Closed Resolvents on Chains and Bethe Lattices, and Moments as Closed Paths

Premises and conventions

Independent electrons of one spin occupy a network with one orthonormal orbital |i⟩ per site. All site energies are zero, and each bond carries the hopping −t with t > 0:

H = −t Σ_(bonds ij) ( |i⟩⟨j| + |j⟩⟨i| ).

The network is an infinite tree, that is, it has no rings, and every site has q = K + 1 neighbours, with K ≥ 1 an integer. This is the Bethe lattice of coordination q. The infinite chain is the case K = 1.

The variable ω is an energy. The resolvent is G(z) = (z − H)⁻¹ for complex z off the real axis, with elements G_ij(z) = ⟨i|G(z)|j⟩. Since H is real and symmetric, G_ij = G_ji.

The resolvent determines the zero-temperature Green's function. Let the ground state have all levels below the Fermi energy E_F filled, and define

G^T_ij(τ) = −i⟨T c_i(τ) c_j†(0)⟩,  G^T_ij(ω) = (1/ħ) ∫ dτ exp(iωτ/ħ) G^T_ij(τ).

A level of energy ε evolves as exp(−iετ/ħ). If it is empty, it contributes for τ > 0 and gives 1/(ω − ε + iη). If it is filled, it contributes for τ < 0 and gives 1/(ω − ε − iη). Here η → 0⁺ makes the time integrals converge. The imaginary part at energy ω comes from levels at ε = ω, so for ω ≠ E_F and away from band edges

G^T_ij(ω) = G_ij(ω + iη sgn(ω − E_F)).

It remains to find G(z).

Removing a site

Choose a site 0 and remove it. The tree falls into q separate branches. Let B be the branch whose root j was a neighbour of 0, and let H_B be the Hamiltonian within it. The root element of the branch resolvent is

g(z) = ⟨j|(z − H_B)⁻¹|j⟩.

It is the same for all branches, because they are identical.

Column 0 of the equation (z − H)G = 1 gives, at site 0 and within B,

z G_00 + t Σ_j G_j0 = 1,
(z − H_B) G_B0 + t |j⟩ G_00 = 0.

Here G_B0 is the vector of the elements G_i0 with i in B. The second line yields

G_B0 = −t (z − H_B)⁻¹|j⟩ G_00,  (1)

and its component at j is G_j0 = −t g G_00. Inserting this for all q neighbours in the first line gives

G_00 = 1/(z − q t² g).  (2)

The same step applies to the root of a branch. It has K neighbours within the branch, and removing it leaves K branches identical to the original one. Hence

g = 1/(z − K t² g),  or  K t² g² − z g + 1 = 0.  (3)

Choosing the root

Put a = 2√K t and define, with principal square roots,

S(z) = √(z − a) √(z + a).

Then S² = z² − 4Kt², S is analytic in each open half-plane, and S/z → 1 as |z| → ∞. The two solutions of (3) are (z ∓ S)/(2Kt²).

The norm of a symmetric matrix is at most its largest absolute row sum, so ‖H_B‖ ≤ qt. For |z| > qt it follows that |g| ≤ 1/(|z| − qt), which tends to zero at large |z|. The solution with the plus sign grows as z/(Kt²) and is excluded there. Both g and the remaining solution are analytic in each half-plane, so their equality at large |z| extends to the whole half-plane:

g(z) = [z − S(z)]/(2Kt²).  (4)

Inserting (4) in (2) gives

z − (1 + 1/K)(z − S)/2 = [(1 − 1/K)z + (1 + 1/K)S]/2,

G_00(z) = 2/[(1 − 1/K)z + (1 + 1/K)S(z)].  (5)

Elements between distant sites

Let the sites 0, 1, …, n lie along a path without reversals. Equation (1) expresses G_n0 as −t G_00 times the element between n and 1 of the first branch resolvent. Applying (1) within that branch gives a factor −t g and an element between n and 2 of the next branch resolvent. Repetition ends with the root element g at site n. The n bonds and n branch roots together give

G_n0(z) = G_00(z) [−t g(z)]ⁿ.  (6)

For K = 1, a branch is a semi-infinite chain and its root is the end site. With S taken at K = 1, the results become

end site: g = (z − S)/(2t²),
infinite chain: G_0n = (−t g)^|n| / S.

Local densities

The local density is ρ(ω) = ⟨0|δ(ω − H)|0⟩ = −(1/π) Im G_00(ω + i0). For |ω| < a, the first root in S tends to i√(a − ω) and the second to √(a + ω). Therefore

S(ω + i0) = iR,  R = √(4Kt² − ω²).

Equation (4) gives the density at a branch root,

ρ_root(ω) = R/(2πKt²),

which is a semicircle in suitably scaled axes. Its case K = 1 is the density at the end of the semi-infinite chain.

For a site of the full lattice, the squared modulus of the denominator in (5) is

(1 − 1/K)²ω² + (1 + 1/K)²(4Kt² − ω²) = 4(q²t² − ω²)/K.

Separating real and imaginary parts gives

Re G_00(ω + i0) = (K − 1)ω/[2(q²t² − ω²)],
ρ(ω) = qR/[2π(q²t² − ω²)],  |ω| < 2√K t.  (7)

For real |ω| > a, S is real and has the sign of ω. The denominator in (5) is then nonzero and real, so ρ = 0. A point mass at a band edge would make G_00 grow as 1/η. For K > 1, G_00 is finite there, and for K = 1 it grows as η^(−1/2), so there is no point mass. Equation (7) thus contains the full spectral weight. For K = 1 it reduces to ρ = 1/[π√(4t² − ω²)].

Compared with the semicircle at a branch root, the density at a site of the full lattice is lower at the band centre and higher near the band edges. The figure shows both as aρ against ω/a, with the full lattice at K = 2, 3 and 8; in these units the root density is the same for every K. For K = 2 and K = 3 the full-lattice density has two maxima away from the centre, while for K = 8 it has a single one at the centre and lies closer to the semicircle.

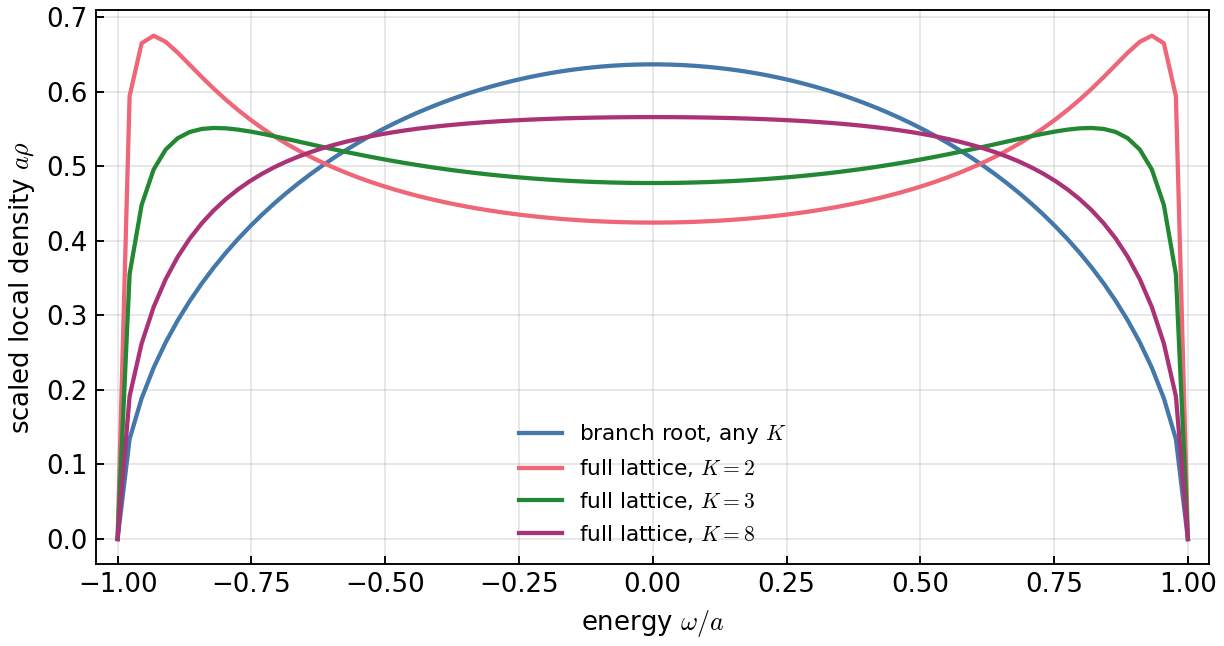

Moments as closed paths

The p-th moment of the local density is

M_p = ∫ ω^p ρ(ω) dω = ⟨0|H^p|0⟩.

Inserting complete sets of orbitals between the factors of H gives

M_p = Σ H_(0,i₁) H_(i₁,i₂) … H_(i_(p−1),0).

A term is nonzero if each step follows a bond. Each such term describes a closed path of p steps from 0 to 0 and contributes (−t)^p. With N_p the number of these paths,

M_p = (−t)^p N_p.  (8)

On a tree, a closed path crosses each bond equally often in both directions, so N_p = 0 for odd p.

A two-step path goes to a neighbour and back, which gives N_2 = q and M_2 = qt². At the end of a semi-infinite chain there is one neighbour, and the second moment is t².

Four-step paths are of two kinds. Those that return to 0 after two steps number q². Those that reach a second neighbour and retrace their steps number qK. Thus

M_4 = (q² + qK)t⁴ = q(2q − 1)t⁴.

On the infinite chain, a closed path of 2r steps has r steps to the right and r to the left, so M_2r = [(2r)!/(r!)²] t^(2r).

The resolvent contains the same counts. For |z| > qt, the geometric series gives

G_00(z) = Σ_(p≥0) M_p/z^(p+1).

At large |z|, S = z[1 − 2Kt²/z² − 2(Kt²)²/z⁴ − …]. Equation (5) then becomes

G_00 = (1/z) / [1 − q(t²/z² + Kt⁴/z⁴ + …)]
= 1/z + qt²/z³ + (q² + qK)t⁴/z⁵ + … .

The coefficients reproduce M_2 and M_4.

Illustration: a fourfold coordinated model of amorphous silicon

Represent the bond network of amorphous silicon by the Bethe lattice with q = 4 and K = 3, with one orbital per site and an assumed hopping parameter t = 2 eV. The numbers below belong to this model. Since ρ is even in ω, half filling places E_F at zero. At ω = 1 eV, which lies above E_F, the zero-temperature Green's function is therefore G(ω + i0).

The band extends from −2√3 t to 2√3 t, with 2√3 t = 6.93 eV. Equation (7) gives

ρ(ω) = 0.0693 eV⁻¹ per site and spin,
Re G^T_00(ω) = 0.0159 eV⁻¹,
Im G^T_00(ω) = −πρ(ω) = −0.218 eV⁻¹.

Within the band, (4) gives t²|g|² = (ω² + R²)/(2Kt)² = 1/K. By (6), the Green's function to a second neighbour has the magnitude

|G^T_20(ω)| = |G^T_00(ω)|/3 = 0.0727 eV⁻¹.

The path counts N_2 = 4 and N_4 = 28 give

M_2 = qt² = 16 eV²,
M_4 = q(2q − 1)t⁴ = 448 eV⁴.

The root-mean-square energy of the local density is √M_2 = √q t = 4 eV.